# When does the electrons' own field move an absorption line?

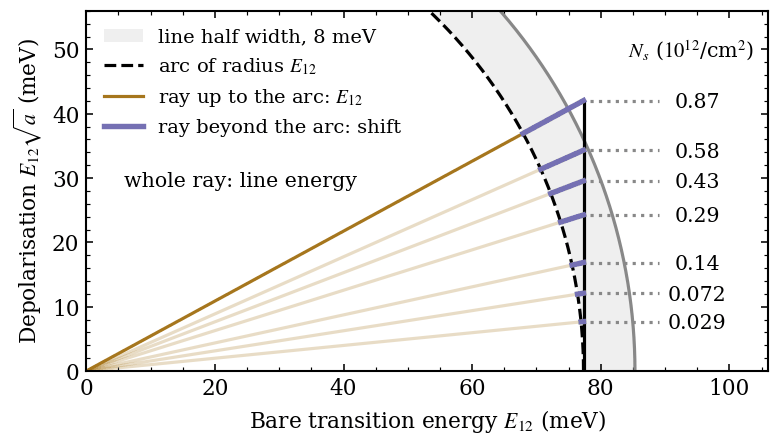

A quantum well is a layer of semiconductor so thin that the electron's motion across it is quantised. The well here is 11.1 nm wide, and its two lowest electron levels lie $E_{12} = 77.3$ meV apart. Light whose electric field points across the layer can lift electrons from the first level to the second. For a single electron, the absorption line would sit at $E_{12}$.

A real well holds many electrons, counted by the sheet density $N_s$, the number per square centimetre of layer. Driven by the light, they slosh across the well together. The displaced charge sets up an electric field that pulls the electrons back, like a second spring attached to an oscillator that already has one. This raises the frequency, and the rise in the line's energy is called the depolarisation shift.

**Squares add**

When two springs pull on the same mass, their stiffnesses add, and stiffness is proportional to frequency squared. Photon energy is proportional to frequency, so here too the squares add:

$$E_{\text{line}}^2 = E_{12}^2 + P^2 .$$

The depolarisation energy $P$ measures the strength of the second spring. It is the quantity on the vertical axis, written there as $E_{12}\sqrt{a}$, where $a$ is a pure number proportional to $N_s$.

This is Pythagoras' theorem, and the figure draws it as such. Each density has a right-angled triangle with the same base, $E_{12}$, and a height $P$ marked off on the black vertical line. The sloping ray is the hypotenuse, so its whole length is the energy of the line. The dashed arc cuts off a length $E_{12}$ from every ray. What remains, the thick purple piece, is the shift. Both axes have the same scale, so you can measure a purple piece with a ruler and read its length against either axis.

**A large cause with a small effect**

Begin with the lowest ray. Its height is close to 8 meV, about a tenth of the base, but its purple piece is barely more than a dot. A short side at right angles to a long one hardly lengthens the hypotenuse. For $P$ much smaller than $E_{12}$,

$$\text{shift} \approx \frac{P^2}{2E_{12}} \approx \frac{8^2}{2\times 77.3}\ \text{meV} \approx 0.4\ \text{meV}.$$

A tenth of the base in height has become about half a per cent in length.

Now take the top ray, whose height is about 42 meV. The full formula gives

$$\sqrt{77.3^2 + 42^2} - 77.3 \approx 10.7\ \text{meV}.$$

The height has grown between five and six times, and the shift nearly thirty times. The short formula would give 11.4 meV here, so even at the top of the figure it is wrong by less than 1 meV.

**How density enters**

Since $a$ is proportional to $N_s$, the height $P$ grows as $\sqrt{N_s}$. You can test this on the vertical line: compare the heights labelled 0.072 and 0.29, two densities that differ by a factor of four. The shift depends on the square of the height, which undoes the root. As long as the triangle is flat, the shift is therefore simply proportional to the number of electrons.

**Large or negligible?**

A shift needs something to be compared with. One natural choice is the width of the line itself. The grey band has a thickness of 8 meV, the half width assumed for the line at every density. If a purple piece just spans the band, the line's peak has moved to where the unshifted line would have fallen to half its height.

Find the point where the outer grey arc cuts the black vertical line, and read its height. Call it $h$. The density that belongs to it follows from the square-root rule, using the ray labelled 0.58 as a reference:

$$N_s \approx 0.58\times10^{12}\ \text{cm}^{-2}\times\left(\frac{h}{P_{0.58}}\right)^2 ,$$

where $P_{0.58}$ is the height of that ray's end. Your answer should fall between 0.6 and $0.7\times10^{12}$ cm$^{-2}$. This sets the scale for this well:

- **Below about $0.1\times10^{12}$ cm$^{-2}$**, the shift is less than a fifth of the half width. For most purposes the line marks the level spacing.
- **From there up to the density you found**, the line is clearly displaced, but by less than its half width.
- **Above it**, the shift exceeds the half width. At the highest density drawn, someone who took the line's energy for the level spacing would overestimate that spacing by about 14 %.

These values describe the depolarisation shift alone, at zero temperature. The calculation leaves out exchange between the electrons and the static bending of the well by their charge, both of which can also move the line. A precise comparison with a measured spectrum would have to include them.

A run of the calculation behind this took 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
